# Apparent current exponent of a copper line that fails by a large trench void

## Problem

A copper line lies in a trench and is contacted at its cathode end by a via from below. Electrons rise through the via, enter the line and drive copper away from the via. No copper is resupplied through the via. A void nucleates in the trench at this end, spans the trench cross-section and then lengthens along the line, while the liner carries the current past it. The line fails when its resistance reaches a set limit, which happens at the void length $L_v$.

The current density $j$ is the current divided by the cross-section of the intact copper. It is constant during each test. The temperature $T$ is the same at every current density and in both stages of failure. The model consists of two rate laws.

1. **Nucleation.** Before a void exists, the tensile stress at the cathode end rises from $\sigma_0$ as $\sigma(t)=\sigma_0+\beta j\sqrt{t}$. The void nucleates at $\sigma=\sigma_c>\sigma_0$.
2. **Growth.** The void starts with zero length at nucleation and lengthens at the constant speed $\mu j$.

The positive coefficients $\beta$ and $\mu$ depend on temperature but not on $j$. The model is taken to hold for the median lifetimes.

**Data of the exercise**

- temperature: $T$ = 573 K
- first test: $j_1$ = 10 mA/µm², median lifetime $t_1$ = 6.5 × 10⁵ s
- second test: $j_2$ = 30 mA/µm², median lifetime $t_2$ = 1.5 × 10⁵ s
- lower current density of interest: $j_u$ = 3 mA/µm²
- void length at failure: $L_v$ = 300 nm
- relative standard uncertainty of each median lifetime: $r$ = 5 %, independent for the two tests

**Tasks**

(a) Derive the local current exponent and its limits at low and high current density.

(b) Find the nucleation and growth times in both tests.

(c) Compare the local exponents with the exponent obtained from the two tests together.

(d) Predict the lifetime at $j_u$ and the same $T$, with its standard uncertainty. Compare it with the extrapolation by a single power law.

(e) A stricter resistance limit is reached at an assumed void length $L_s$ = 30 nm. Find the local exponent at $j_1$ for this limit.

## Solution

### (a) The local exponent

The nucleation condition $\beta j\sqrt{t_{\rm nuc}}=\sigma_c-\sigma_0$ gives

$$
t_{\rm nuc}=\frac{A}{j^2},\qquad A=\left(\frac{\sigma_c-\sigma_0}{\beta}\right)^2 .
$$

The growth condition $\mu j\,t_{\rm gr}=L_v$ gives

$$
t_{\rm gr}=\frac{C}{j},\qquad C=\frac{L_v}{\mu}.
$$

The stages follow one another, so the lifetime is their sum:

$$
t_f=\frac{A}{j^2}+\frac{C}{j}.
$$

Black's law at fixed temperature has the form $t_f\propto j^{-n}$. The local exponent is therefore defined as the negative slope of the lifetime in logarithmic coordinates:

$$
n(j)=-\left(\frac{\partial\ln t_f}{\partial\ln j}\right)_T
=-\frac{j}{t_f}\frac{\partial t_f}{\partial j}
=\frac{2A/j^2+C/j}{t_f}.
$$

The numerator equals $2t_{\rm nuc}+t_{\rm gr}=t_f+t_{\rm nuc}$. Hence

$$
\boxed{\,n(j)=1+\frac{t_{\rm nuc}}{t_f}\,}
$$

The excess of the exponent over 1 is the fraction of the lifetime spent on nucleation. Both times are positive, so $1<n<2$ at every finite positive $j$.

The two stages take equal times at the crossover density $j_*=A/C$. In terms of this density,

$$
n(j)=\frac{j+2j_*}{j+j_*},\qquad
\frac{dn}{dj}=-\frac{j_*}{(j+j_*)^2}<0 .
$$

The exponent falls steadily as the current density rises. Its limits are

$$
n\to2\quad(j\to0),\qquad n(j_*)=\tfrac32,\qquad n\to1\quad(j\to\infty).
$$

Nucleation dominates at low current density because $A/j^2$ grows faster than $C/j$ when $j$ is reduced. Growth dominates at high current density.

### (b) Separation of the two stages

Multiplication of the lifetime by $j$ gives a straight line in $1/j$:

$$
j\,t_f=C+\frac{A}{j}.
$$

Two tests fix its slope and intercept:

$$
A=\frac{j_1j_2\,(j_1t_1-j_2t_2)}{j_2-j_1},\qquad
C=\frac{j_2^2t_2-j_1^2t_1}{j_2-j_1}.
$$

The products are $j_1t_1$ = 6.50 × 10⁶ s mA/µm² and $j_2t_2$ = 4.50 × 10⁶ s mA/µm². The constants become

- $A$ = 3.00 × 10⁷ s mA²/µm⁴
- $C$ = 3.50 × 10⁶ s mA/µm²

Their ratio is the crossover density, $j_*$ = 8.57 mA/µm². The times of the two stages are then as follows.

| Test | $j$ (mA/µm²) | $t_{\rm nuc}=A/j^2$ (s) | $t_{\rm gr}=C/j$ (s) | $t_f$ (s) |
|---|---|---|---|---|
| first | 10 | 3.00 × 10⁵ | 3.50 × 10⁵ | 6.5 × 10⁵ |
| second | 30 | 3.33 × 10⁴ | 1.17 × 10⁵ | 1.5 × 10⁵ |

Growth takes the larger part of the lifetime in both tests, since both current densities exceed $j_*$. The void length also gives the growth speed in the first test:

$$
\mu j_1=\frac{L_vj_1}{C}.
$$

Its value is 8.57 × 10⁻⁴ nm/s.

### (c) Local and two-test exponents

The boxed formula gives

- $n(j_1)$ = 1.46
- $n(j_2)$ = 1.22

A single power law drawn through the two tests has the exponent

$$
N_{12}=\frac{\ln(t_1/t_2)}{\ln(j_2/j_1)} .
$$

Its value is 1.33. Integration of the definition of $n$ between the tests shows what this number means:

$$
N_{12}=\frac{1}{\ln(j_2/j_1)}\int_{j_1}^{j_2}n(j)\,\frac{dj}{j}.
$$

The two-test exponent is the average of the local exponent over $\ln j$. Since $n$ decreases with $j$, it follows that $n(j_2)<N_{12}<n(j_1)$, as the three values confirm.

The same exponent tests whether the readings admit the two-stage model. The formula for $A$ gives a positive value when $t_1/t_2>j_2/j_1$, which means $N_{12}>1$. The formula for $C$ gives a positive value when $t_1/t_2<(j_2/j_1)^2$, which means $N_{12}<2$. The present readings meet both conditions.

### (d) Lifetime at the lower current density

At $j_u$ the two stages take

- $t_{\rm nuc}=A/j_u^2$ = 3.33 × 10⁶ s
- $t_{\rm gr}=C/j_u$ = 1.17 × 10⁶ s

The predicted lifetime is their sum, $t_u$ = 4.50 × 10⁶ s. The local exponent is $n(j_u)$ = 1.74. Nucleation now takes the larger part of the lifetime, since $j_u<j_*$.

**Uncertainty.** Insertion of $A$ and $C$ makes the prediction linear in the two readings:

$$
t_u=w_1t_1+w_2t_2,
$$

$$
w_1=\frac{j_1^2(j_2-j_u)}{j_u^2(j_2-j_1)},\qquad
w_2=-\frac{j_2^2(j_1-j_u)}{j_u^2(j_2-j_1)} .
$$

The weights are $w_1$ = 15 and $w_2$ = −35. They have opposite signs, so the prediction is a difference of two larger times. For independent readings with standard uncertainties $rt_1$ and $rt_2$, the variances add:

$$
\delta t_u=r\sqrt{(w_1t_1)^2+(w_2t_2)^2}.
$$

This gives $\delta t_u$ = 5.54 × 10⁵ s, or 12.3 % of $t_u$. The extrapolation thus enlarges the relative uncertainty of a reading by the factor 2.46.

**Single power law.** An extrapolation from the first test with the constant exponent $N_{12}$ gives

$$
t_P=t_1\left(\frac{j_1}{j_u}\right)^{N_{12}} .
$$

Its value is 3.24 × 10⁶ s, which is 0.720 times the two-stage prediction. The sign of the deviation follows from

$$
\ln\frac{t_u}{t_1}=\int_{j_u}^{j_1}n(j)\,\frac{dj}{j}.
$$

Throughout this interval $n(j)\ge n(j_1)>N_{12}$. The integral therefore exceeds $N_{12}\ln(j_1/j_u)$, and $t_u>t_P$. Within the model, the single power law underestimates the lifetime at a current density below both tests.

The bounds $1<n<2$ also enclose the lifetime without separate knowledge of $A$ and $C$:

$$
t_1\frac{j_1}{j_u}<t_u<t_1\left(\frac{j_1}{j_u}\right)^2 .
$$

The lower bound is 2.17 × 10⁶ s and the upper bound is 7.22 × 10⁶ s. An extrapolation with $n=2$ from the first test gives the upper bound and so overestimates the lifetime.

### (e) Effect of the void length at failure

The resistance limit does not enter the nucleation condition, so $A$ is unchanged. The growth constant is proportional to the void length at failure:

$$
C_s=C\,\frac{L_s}{L_v}.
$$

The shorter void gives $C_s$ = 3.50 × 10⁵ s mA/µm². At $j_1$ the lifetime is

$$
t_s=\frac{A}{j_1^2}+\frac{C_s}{j_1},
$$

which is 3.35 × 10⁵ s. The local exponent becomes

$$
n_s(j_1)=1+\frac{A/j_1^2}{t_s},
$$

with the value 1.90. For the large trench void it was 1.46 at the same current density.

The crossover density $j_*=A\mu/L$ is inversely proportional to the void length $L$ at failure. A larger critical void lengthens the growth stage, lowers $j_*$ and brings the exponent at a given $j$ closer to 1. In this model, the apparent exponent therefore depends on the failure criterion as well as on the current density.

The local exponent $n$ is plotted against the current density for the void lengths $L_v$ = 300 nm and $L_s$ = 30 nm, with $A$ and $\mu$ held fixed at $T$ = 573 K. Both curves fall from 2 towards 1, but the shorter void shifts the crossover at $n=3/2$ from 8.57 to 85.7 mA/µm². At $j_1$ the line with the large void is therefore already past its crossover, while the line with the stricter limit is still close to $n=2$.

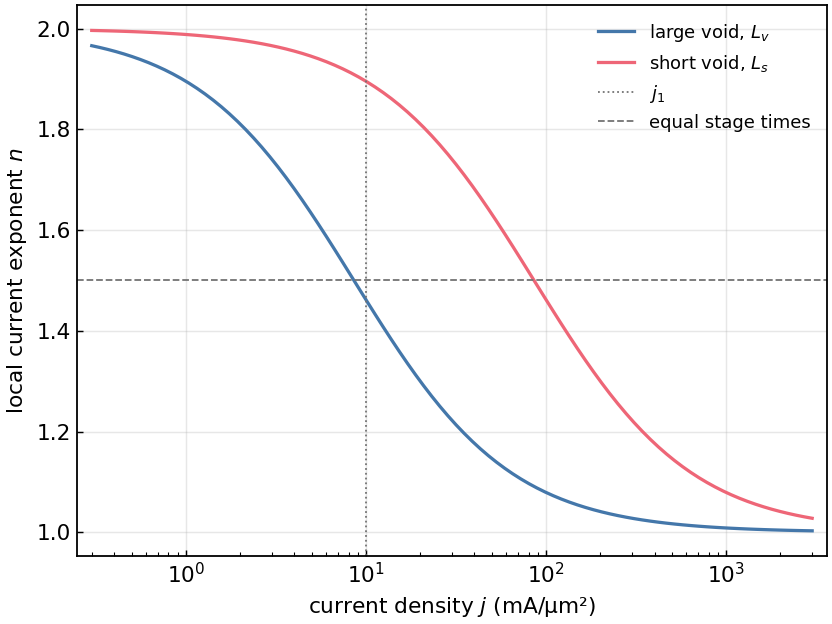

## Result

For $t_f=A/j^2+C/j$ at fixed temperature, the local Black exponent is $n=1+t_{\rm nuc}/t_f$. It tends to 2 at low current density and to 1 at high current density. For the line of this problem it rises from 1.22 at $j_2$ to 1.74 at $j_u$, and the predicted lifetime at $j_u$ is 4.50 × 10⁶ s with a standard uncertainty of 5.54 × 10⁵ s.